\section*{Spatial thermal etching: response of the fast-cycling rate}

\subsection*{Model}

A model Al$_2$O$_3$ film rotates with period $\tau$ under two wedge-shaped gas sectors. Each point spends a time $f\tau$ in gas A, which modifies the surface, and $(1-f)\tau$ in gas B, which removes the modified layer; $0<f<1$. Premises:
\begin{itemize}
\item The temperature is uniform and constant. Each gas has a uniform partial pressure, $p_A$ or $p_B$, in its sector and is absent outside it.
\item Both steps are first order, with time constants $t_A\propto 1/p_A$ and $t_B\propto 1/p_B$.
\item A removes nothing, and B leaves unmodified sites untouched. Removal lowers a modified site by the layer depth $D$ and uncovers an unmodified site.
\end{itemize}
With $\theta$ the modified fraction of the surface and $z$ the mean etched depth,
\begin{equation}
\text{in A:}\quad \dot\theta=\frac{1-\theta}{t_A},\qquad
\text{in B:}\quad \dot\theta=-\frac{\theta}{t_B},\quad \dot z=\frac{D\theta}{t_B}.
\label{eq:kin}
\end{equation}

\subsection*{Periodic state}

Define the doses $a=f\tau/t_A$ and $b=(1-f)\tau/t_B$. Let $\theta_1$ be the coverage after A and $\theta_0$ that after B. In the periodic state, integration of \eqref{eq:kin} gives $1-\theta_1=(1-\theta_0)e^{-a}$ and $\theta_0=\theta_1e^{-b}$, so $\theta_1=(1-e^{-a})/(1-e^{-a-b})$. The etch per turn, $\Delta=D(\theta_1-\theta_0)$, is
\begin{equation}
\Delta=D\,\frac{(1-e^{-a})(1-e^{-b})}{1-e^{-a-b}}
=\frac{2D}{\coth(a/2)+\coth(b/2)}.
\label{eq:epc}
\end{equation}
The mean rate $R=\Delta/\tau$ therefore obeys
\begin{equation}
\frac{D}{R}=\frac{t_A}{f}\,g\!\left(\frac a2\right)+\frac{t_B}{1-f}\,g\!\left(\frac b2\right),
\qquad
g(x)=x\coth x=1+\sum_{n=1}^{\infty}\frac{2x^2}{x^2+n^2\pi^2}.
\label{eq:rate}
\end{equation}
Each term of this partial-fraction series grows with $x>0$ and is smaller than $2x^2/(n^2\pi^2)$. Hence $g$ increases, and $1<g<1+x^2/3$.

\subsection*{Fast-cycling limit and bound}

As $\tau$ decreases, $R$ rises monotonically to
\begin{equation}
R_0=\frac{D}{t_A/f+t_B/(1-f)}.
\label{eq:fast}
\end{equation}
Since $D/R_0=\tau(a+b)/(ab)$, the bounds on $g$ give
\begin{equation}
\frac{R_0}{1+ab/12}<R<R_0 .
\label{eq:window}
\end{equation}
With $g=1+x^2/3+O(x^4)$, the relative deficit $1-R/R_0$ is $ab/12$ to leading order in $\tau$.

To optimise $f$, complete the square:
\begin{equation}
\frac{D}{R_0}=\left(\sqrt{t_A}+\sqrt{t_B}\right)^2
+\frac{\left[(1-f)\sqrt{t_A}-f\sqrt{t_B}\right]^2}{f(1-f)}.
\end{equation}
The last term vanishes at $f=f^*$, so
\begin{equation}
f^*=\frac{\sqrt{t_A}}{\sqrt{t_A}+\sqrt{t_B}},\qquad
R_{\max}=\frac{D}{\left(\sqrt{t_A}+\sqrt{t_B}\right)^2}.
\label{eq:max}
\end{equation}

Simultaneous exposure without extra synergy means that both gases cover the whole surface at the same $p_A$ and $p_B$, with unchanged time constants and no further reaction. Then $\dot\theta=(1-\theta)/t_A-\theta/t_B$. The steady coverage is $t_B/(t_A+t_B)$, and the rate is
\begin{equation}
R_s=\frac{D}{t_A+t_B}.
\label{eq:sim}
\end{equation}
Thus $R_0$ is the simultaneous rate at the time-averaged pressures $fp_A$ and $(1-f)p_B$. In particular, $R_0=R_s/2$ at $f=1/2$. Dividing \eqref{eq:max} by \eqref{eq:sim},
\begin{equation}
\frac{R_{\max}}{R_s}=\frac{1+(1-2f^*)^2}{2},\qquad
\frac12\le\frac{R_{\max}}{R_s}<1 .
\label{eq:bound}
\end{equation}
Equality holds for $t_A=t_B$. The ratio tends to 1 as $t_A/t_B$ tends to zero or infinity.

\subsection*{Question}

Assume the model parameters $D=0.2$ nm, $t_A=0.1$ s and $t_B=0.9$ s; all numbers below belong to this model. The reference state has $f=1/2$ and $\tau=0.1$ s. Starting from it each time, predict the sign and size of the change in $R$ when
\begin{enumerate}
\item the rotation speed is doubled;
\item the period is lengthened to 10 s;
\item $p_A$ is doubled;
\item $p_B$ is doubled;
\item the sectors are divided at $f=f^*$;
\item the sectors are divided in proportion to the time constants, at $f_1=t_A/(t_A+t_B)$;
\item inert purge sectors take a fraction $s=0.25$ of the circle, and A and B share the rest equally;
\item both gases are supplied everywhere, without extra synergy.
\end{enumerate}

\subsection*{Reasoning}

In the reference state $a=0.500$ and $b=0.0556$. By \eqref{eq:window}, $R$ lies within $ab/12=0.23\,\%$ of $R_0=0.100$ nm/s. The time $D/R_0$ needed per layer is the sum of two terms. Their shares are $w_A=R_0t_A/(fD)=0.10$ and $w_B=1-w_A=0.90$, so removal dominates. Primes mark the changed state.

\begin{enumerate}
\item \emph{Faster rotation: a slight rise.} The ceiling $R_0$ does not move. The deficit $ab/12$ scales as $\tau^2$, so three quarters of it are recovered: a gain of $ab/16=0.17\,\%$. The etch per turn is nearly halved.

\item \emph{Slow rotation: a large fall.} The doses become $a'=50$ and $b'=5.56$. Both steps approach saturation, \eqref{eq:epc} gives $\Delta'\approx D$, and $R'\approx D/\tau'$. Relative to $R_0$ this is a loss of $80.0\,\%$, although each turn etches more.

\item \emph{More A: a small rise.} Halving $t_A$ halves the smaller share. The rate is multiplied by $1/(1-w_A/2)=1.053$. Even $p_A\to\infty$ gives no more than $1/w_B=1.111$ in the fast limit.

\item \emph{More B: a large rise.} Halving $t_B$ halves the larger share. The factor is $1/(1-w_B/2)=1.818$, below 2 because modification still takes time.

\item \emph{Optimal sectors: a rise.} At $f=1/2$ the slope of $D/R_0$ with respect to $f$ is $4(t_B-t_A)>0$. Angle should therefore pass from A to the slower step B, down to $f^*=0.25$. The reference has $R_0=R_s/2$, so by \eqref{eq:bound} the gain is $(1-2f^*)^2=25.0\,\%$.

\item \emph{Proportional sectors: almost no change.} The choice $f_1=0.10$ overshoots the optimum. Both terms of $D/R_0$ now equal $t_A+t_B$, so again $R_0'=R_s/2$. The product $ab\propto f(1-f)$ is smaller, which leaves a gain of $(ab-a'b')/12=0.15\,\%$. Since $D/R_0$ is convex in $f$, $R_0$ exceeds $R_s/2$ between $f_1$ and $1/2$ and falls below it outside that interval.

\item \emph{Purge sectors: a fall.} Under inert gas $\theta$ and $z$ stay constant. Both doses shrink by the factor $1-s$ at fixed $\tau$, and so does $R_0$: a loss of $25.0\,\%$. Redividing the active angle at $f^*$ would give $(1-s)R_{\max}=0.469\,R_s$, less than half of $R_s$. The lower bound in \eqref{eq:bound} survives purging for $s\le 1-R_s/(2R_{\max})=0.20$.

\item \emph{Simultaneous exposure: a doubling.} Each gas acts for the whole period instead of half of it. From the optimum $f^*$, the gain would be $R_s/R_{\max}-1=60.0\,\%$; by \eqref{eq:bound} this gain cannot exceed $100\,\%$ for any $t_A$ and $t_B$.
\end{enumerate}

\subsection*{Calculation}

For changes 1--7, insert the new doses in \eqref{eq:epc} and divide by the period. For change 8, use \eqref{eq:sim}. The calculated change is $R'/R-1$, with $R$ the reference rate at its finite period.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $\Delta/D$ & Rate (nm/s) & Predicted (\%) & Calculated (\%)\\
\hline
Reference & 0.0499 & 0.0998 & -- & --\\
1. Speed doubled & 0.0250 & 0.0999 & $+0.17$ & $+0.17$\\
2. Long period & 0.996 & 0.0199 & $-80.0$ & $-80.0$\\
3. $p_A$ doubled & 0.0524 & 0.1048 & $+5.3$ & $+5.0$\\
4. $p_B$ doubled & 0.0905 & 0.1810 & $+81.8$ & $+81.4$\\
5. $f=f^*$ & 0.0624 & 0.1248 & $+25.0$ & $+25.1$\\
6. $f=f_1$ & 0.0500 & 0.0999 & $+0.15$ & $+0.15$\\
7. Purge sectors & 0.0375 & 0.0749 & $-25.0$ & $-24.9$\\
8. Simultaneous & -- & 0.2000 & $+100.0$ & $+100.5$\\
\hline
\end{tabular}
\end{center}

All predicted signs are confirmed. Changes 3, 4, 5 and 7 have $a'b'\le 2ab$, and change 8 has no finite-period deficit. For these five, \eqref{eq:window} limits the relative difference between calculated and predicted $R'/R$ to $ab/6=0.46\,\%$.

At the reference period, equal sectors give $R=0.4988\,R_s$, just below one half. Optimal sectors give $0.6239\,R_s$, just below the fast-cycling maximum $R_{\max}=0.6250\,R_s$, which lies within the bounds \eqref{eq:bound}.

The fraction $f$ is varied in the figure, which shows $R/R_s$ in the fast-cycling limit and for periods of 1, 3 and 10 s, with $t_A=0.1$ s and $t_B=0.9$ s held fixed. The limit $R_0$ peaks at $f^*=0.25$, where it reaches $0.625\,R_s$, and every finite-period curve lies below it. As the period grows, both steps approach saturation and the peak flattens into a plateau near $D/\tau$, on which the division of the sectors hardly matters.

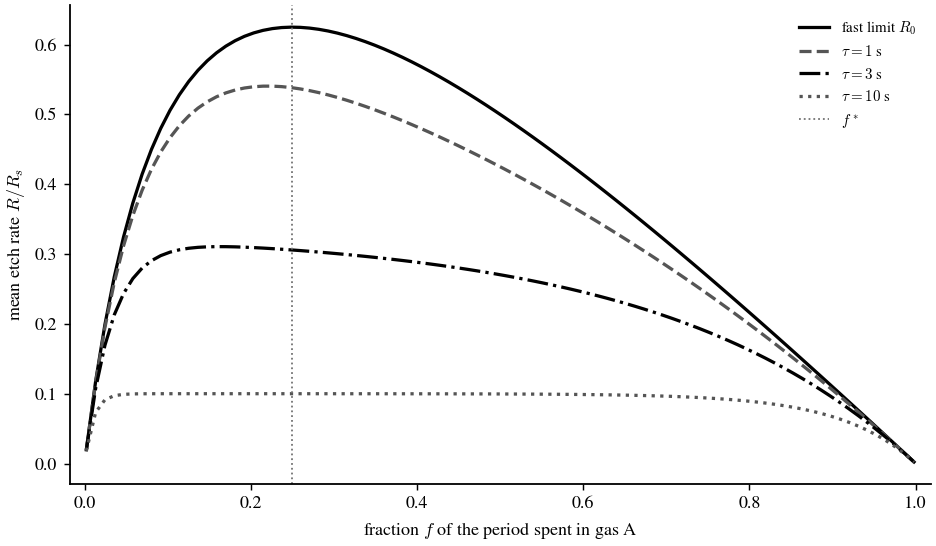

